Dear colleague,

For your edge-fed electrode the voltage across the gap is $V(r)=V_0J_0(kr)$, with its maximum $V_0$ at the centre. A radius
\begin{equation}
R\le\frac{\sqrt{2f}}{k}=\frac{\sqrt{2f}}{2\pi}\,\lambda ,\qquad \lambda=\frac{2\pi}{k},
\label{eq:rule}
\end{equation}
keeps the centre-to-edge loss of $V^2$ below the fraction $f$, and for small $f$ this is also the largest radius that does so, to leading order in $f$. Here $\lambda$ is the wavelength in the plasma-loaded gap. For $f=0.1$ the rule reads $R\le 0.0712\,\lambda$. Below I set up the gap model, derive the rule twice, and put in the numbers for your oxygen reactor at 162 MHz.

\section*{Conventions}

All rf quantities vary as $e^{i\omega t}$, with $\omega=2\pi\nu$, and $V$ is the peak amplitude of the upper electrode's voltage relative to the lower one. I choose the phase so that $V_0>0$. The loss at radius $r$ is referred to the centre:
\begin{equation}
\Lambda(r)=1-\frac{V(r)^2}{V_0^2}.
\label{eq:loss}
\end{equation}
The criterion is $\Lambda<f$ over the whole electrode, with $0<f<1$. The limiting radius $R_f$ is therefore the first radius at which $\Lambda=f$. I write $x=kr$ and $x_f=kR_f$.

If you refer your readings to the edge instead, the same profile shows a relative rise towards the centre of
\begin{equation}
\frac{V_0^2-V(R_f)^2}{V(R_f)^2}=\frac{f}{1-f},
\end{equation}
which is 0.111 for $f=0.1$.

\section*{The loaded gap as a radial line}

Let the plasma fill $|z|<d$, and let a sheath of thickness $s$, treated as vacuum, separate it from each electrode. The electrodes are perfect conductors at $z=\pm(d+s)$. The thicknesses and the electron density $n_e$ do not depend on radius. Electrons carry the plasma's rf current, and their collisions are left out.

I drop the rf voltage across the plasma, so the two sheaths in series carry all of $V$. The capacitance per unit area is then
\begin{equation}
C=\frac{\varepsilon_0}{2s}.
\end{equation}
The mean electric energy stored per unit area is $CV^2/4$, so $\Lambda$ is also the fractional loss of this energy.

Let $K$ be the outward surface current density on the upper electrode; the lower one carries $-K$. Leaving out the radial displacement current in the sheaths, the azimuthal magnetic field there equals $K$ in magnitude, with the same sense in both sheaths. In the plasma the electron conductivity is $n_ee^2/(i\omega m_e)$. Keeping the derivatives along $z$ and leaving out the displacement current, Maxwell's equations give
\begin{equation}
\frac{d^2H}{dz^2}=\frac{H}{\delta^2},\qquad \delta^2=\frac{m_e}{\mu_0n_ee^2}.
\end{equation}
The solution that joins the sheath field on both sides is
\begin{equation}
H(z)=K\,\frac{\cosh(z/\delta)}{\cosh(d/\delta)} .
\end{equation}
The magnetic flux per unit radial length is $\mu_0$ times the integral of $H$ across the gap. Dividing it by $K$ gives the inductance per square,
\begin{equation}
L=2\mu_0\left[s+\delta\tanh\frac{d}{\delta}\right].
\end{equation}

Charge conservation on the electrode and Faraday's law for a narrow radial rectangle now read
\begin{equation}
\nabla\!\cdot\mathbf K=-i\omega C V,\qquad \nabla V=-i\omega L\,\mathbf K .
\label{eq:line}
\end{equation}
Taking the divergence of the second and inserting the first gives
\begin{equation}
\nabla^2V+k^2V=0,
\label{eq:helm}
\end{equation}
\begin{equation}
k^2=\omega^2LC=k_0^2\left[1+\frac{\delta}{s}\tanh\frac{d}{\delta}\right],\qquad k_0=\frac{\omega}{c}.
\label{eq:k}
\end{equation}
The bracket exceeds 1, so the plasma shortens the wavelength. Without plasma, a gap of height $g$ has $C=\varepsilon_0/g$ and $L=\mu_0g$, and $k=k_0$.

\section*{First derivation: a ring of plane waves}

This route starts from the wave equation (\ref{eq:helm}). A standing plane wave $\cos[k(X\cos\theta+Y\sin\theta)]$ in the electrode plane, with Cartesian coordinates $X,Y$, solves it for every direction $\theta$. The equation is linear, so the average over all directions solves it too. That average depends on $r$ alone, is regular at the centre and equals 1 there. The second independent radial solution diverges logarithmically at $r=0$, so the voltage must be
\begin{equation}
\frac{V}{V_0}=J_0(x)=\frac1{2\pi}\int_0^{2\pi}\cos(x\cos\theta)\,d\theta .
\label{eq:ring}
\end{equation}
The feed at the rim sets the amplitude through $V(R)=V_0J_0(kR)$.

Next I bound the integrand. For $t\ge0$ we have $\sin t\le t$. Integrating this from 0 to $a$ gives $1-\cos a\le a^2/2$. Two further integrations give $\cos a\le1-a^2/2+a^4/24$. Both bounds are even in $a$, so for all real $a$
\begin{equation}
1-\frac{a^2}{2}\le\cos a\le1-\frac{a^2}{2}+\frac{a^4}{24}.
\end{equation}
I set $a=x\cos\theta$ and average over $\theta$. With $\langle\cos^2\theta\rangle=1/2$ and $\langle\cos^4\theta\rangle=3/8$ this becomes
\begin{equation}
1-\frac{x^2}{4}\le J_0(x)\le1-\frac{x^2}{4}+\frac{x^4}{64}=\left(1-\frac{x^2}{8}\right)^2 .
\label{eq:b1}
\end{equation}

To turn bounds on the voltage into bounds on the radius I need the profile to fall steadily. Differentiating (\ref{eq:ring}) gives
\begin{equation}
J_0'(x)=-\frac1{2\pi}\int_0^{2\pi}\cos\theta\,\sin(x\cos\theta)\,d\theta .
\end{equation}
For $0<x<\pi$ the sine has the same sign as $\cos\theta$, so the integrand is nowhere negative and $J_0$ decreases. The upper bound in (\ref{eq:b1}) vanishes at $x=2\sqrt2$, which is less than $\pi$. Hence $J_0$ has its first zero at or before $2\sqrt2$, and up to that zero $J_0^2$ falls steadily from 1 to 0. On this interval there is one point $x_f$ with
\begin{equation}
J_0(x_f)=\sqrt{1-f}.
\label{eq:root}
\end{equation}

Inserting (\ref{eq:root}) into the left bound of (\ref{eq:b1}) gives $x_f^2\ge4(1-\sqrt{1-f})$. In the right bound, $1-x_f^2/8$ is positive because $x_f<2\sqrt2$, so I may take the square root on both sides. Together,
\begin{equation}
4\left[1-\sqrt{1-f}\right]\le x_f^2\le8\left[1-(1-f)^{1/4}\right].
\label{eq:br1}
\end{equation}
Divided by $2f$, both ends tend to 1 as $f\to0$. Therefore
\begin{equation}
\lim_{f\to0}\frac{x_f}{\sqrt{2f}}=1,\qquad R_f\simeq\frac{\sqrt{2f}}{k}.
\end{equation}

The left end also shows on which side the simple formula errs. Since $(1-f/2)^2=1-f+f^2/4>1-f$, we have $\sqrt{1-f}<1-f/2$, and so $x_f^2>2f$. An electrode of radius $\sqrt{2f}/k$ thus has a loss below $f$, which proves (\ref{eq:rule}) for every $f$ between 0 and 1.

\section*{Second derivation: charge and flux on a disc}

This route uses neither the wave equation nor any property of Bessel functions. It starts from the two balances in (\ref{eq:line}).

Take a disc of radius $r$ on the upper electrode. The current through its rim must change the charge on it:
\begin{equation}
2\pi r\,K(r)=-i\omega C\int_0^rV(r')\,2\pi r'\,dr' .
\end{equation}
Faraday's law, $dV/dr=-i\omega LK$, turns this into
\begin{equation}
-\frac{dV}{dr}=\frac{k^2}{r}\int_0^rV(r')\,r'\,dr' .
\label{eq:disc}
\end{equation}
At the centre $V=V_0>0$. As long as $V$ has stayed positive, the right side is positive and $V$ decreases. For $r'\le r$ this gives $V(r)\le V(r')\le V_0$. Replacing $V(r')$ in the integral by the smaller and by the larger value, I find
\begin{equation}
\frac{k^2r}{2}\,V(r)\le-\frac{dV}{dr}\le\frac{k^2r}{2}\,V_0 .
\label{eq:slope}
\end{equation}

Integrating the right inequality from 0 to $r$ gives
\begin{equation}
V(r)\ge V_0\left(1-\frac{k^2r^2}{4}\right).
\label{eq:low}
\end{equation}
Dividing the left inequality by $V$ and integrating gives $\ln[V_0/V(r)]\ge k^2r^2/4$, or
\begin{equation}
V(r)^2\le V_0^2\,e^{-k^2r^2/2}.
\label{eq:high}
\end{equation}

The first crossing $\Lambda=f$ exists. Either $V$ reaches zero at a finite radius and has passed $V_0\sqrt{1-f}$ on the way, or it stays positive and (\ref{eq:high}) forces it below that value. At the crossing, (\ref{eq:low}) and (\ref{eq:high}) become
\begin{equation}
4\left[1-\sqrt{1-f}\right]\le x_f^2\le-2\ln(1-f).
\label{eq:br2}
\end{equation}
Both ends again approach $2f$ as $f\to0$, so $R_f\simeq\sqrt{2f}/k$. The lower end exceeds $2f$, because $1-f+f^2/4>1-f$. The radius in (\ref{eq:rule}) is therefore safe by this route as well.

The factor 2 under the root can be read off from the balance. With $V$ close to $V_0$ over the disc, the charge grows as $r^2$ and the rim current density as $r$. The voltage drop is then $k^2r^2V_0/4$, and squaring the voltage doubles the relative drop to $k^2r^2/2$. Setting this equal to $f$ gives $kR=\sqrt{2f}$.

\section*{Numbers for your reactor}

I take the 150 mm as the electrode diameter, so $R=75$ mm. Three model parameters are assumed: a sheath thickness $s=1$ mm, a plasma half-thickness $d=20$ mm and a skin depth $\delta=17$ mm. Oxygen enters through these values alone, and the results below are the model's.

In free space the wavelength at 162 MHz is 1850 mm. Equation (\ref{eq:k}) gives $k/k_0=3.88$, hence $k=13.2$ m$^{-1}$ and $\lambda=477$ mm. The table lists the simple limit $\sqrt{2f}/k$ beside $R_f$ from a numerical solution of (\ref{eq:root}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $\sqrt{2f}/(2\pi)$ & $R_f/\lambda$ & $\sqrt{2f}/k$ (mm) & $R_f$ (mm)\\
\hline
0.02 & 0.0318 & 0.0320 & 15.2 & 15.2\\
0.05 & 0.0503 & 0.0508 & 24.0 & 24.2\\
0.1 & 0.0712 & 0.0726 & 34.0 & 34.6\\
0.2 & 0.101 & 0.105 & 48.0 & 50.0\\
\hline
\end{tabular}
\end{center}

For $f=0.1$ the limit is 34.0 mm, and your electrode exceeds it. At its edge $kR=0.988$, and the profile gives a loss $\Lambda(R)=0.406$. With the gap empty, $k=k_0$ and the loss is 0.0320, which meets the criterion. In this model it is the plasma loading that breaks it.

How far from the centre does the loss stay below $f=0.1$? The figure shows $\Lambda(r)$ out to the edge of your electrode at 162 MHz, for the empty gap and for the plasma-loaded gap with $s=1$ mm, $d=20$ mm and $\delta=17$ mm, together with the leading-order loss $k^2r^2/2$ behind the rule. With plasma the loss reaches $f$ at 34.6 mm, just beyond the simple limit of 34.0 mm, whereas in the empty gap it stays below $f$ all the way to the edge.

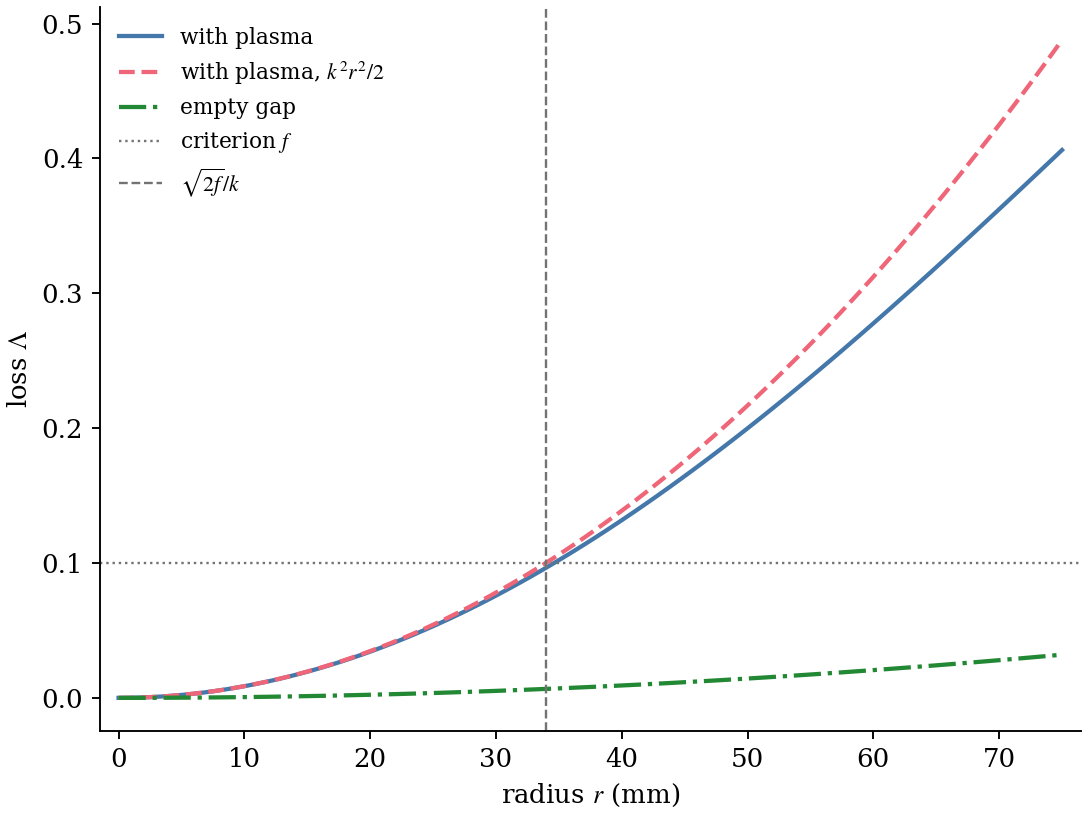

Two changes would bring the full radius within the rule. The first is a lower frequency. At fixed $s$, $d$ and $\delta$ the ratio $k/k_0$ does not depend on frequency, so $k\propto\nu$ and
\begin{equation}
\nu\le\frac{c\,\sqrt{2f}}{2\pi R}\left[1+\frac{\delta}{s}\tanh\frac d\delta\right]^{-1/2}.
\end{equation}
For $f=0.1$ this is 73.3 MHz.

The second is a thicker sheath at the original frequency. Solving $kR\le\sqrt{2f}$ for $s$, with $d$ and $\delta$ held fixed, gives
\begin{equation}
s\ge\frac{\delta\tanh(d/\delta)}{2f/(k_0R)^2-1},
\end{equation}
provided that $k_0R<\sqrt{2f}$. That condition holds here, and the required thickness is 6.74 mm for each sheath. If you can infer $s$ and $\delta$ at your operating point, put them into (\ref{eq:k}) in place of my assumed values before you judge the electrode.

\section*{What each route assumes}

Both routes share the gap model: one frequency, axisymmetric feeding at the rim, a regular centre, perfectly conducting electrodes and collisionless electrons. These make $k$ real and let $V$ be taken as real. Both also use the approximations made in finding $L$ and $C$: no rf voltage across the plasma, no radial displacement current in the sheaths, no displacement current in the plasma, and variation along $z$ alone in the equation for $H$.

The plane-wave route further assumes that $k$ is the same everywhere under the electrode. Each plane wave must solve the same equation over the whole disc before the average in (\ref{eq:ring}) can be formed. In return it delivers the full profile $J_0(kr)$, which I used for the loss at your electrode's edge.

The disc route, as written, also takes $L$ and $C$ as uniform, but its safe limit survives without this. Suppose that they vary with radius, remain positive and stay below $L_m$ and $C_m$. Equation (\ref{eq:disc}) becomes
\begin{equation}
-\frac{dV}{dr}=\frac{\omega^2L(r)}{r}\int_0^rC(r')V(r')\,r'\,dr'\le\frac{k_m^2r}{2}V_0,\qquad k_m^2=\omega^2L_mC_m ,
\end{equation}
as long as $V$ is positive. Integration gives (\ref{eq:low}) with $k_m$ in place of $k$, and this keeps $V$ positive up to $r=2/k_m$. Hence $R\le\sqrt{2f}/k_m$ still guarantees a loss below $f$. If your sheath or density varies with radius only, use the largest $L$ and the largest $C$ you find, and the rule remains on the safe side.

With best regards,

Your colleague in theory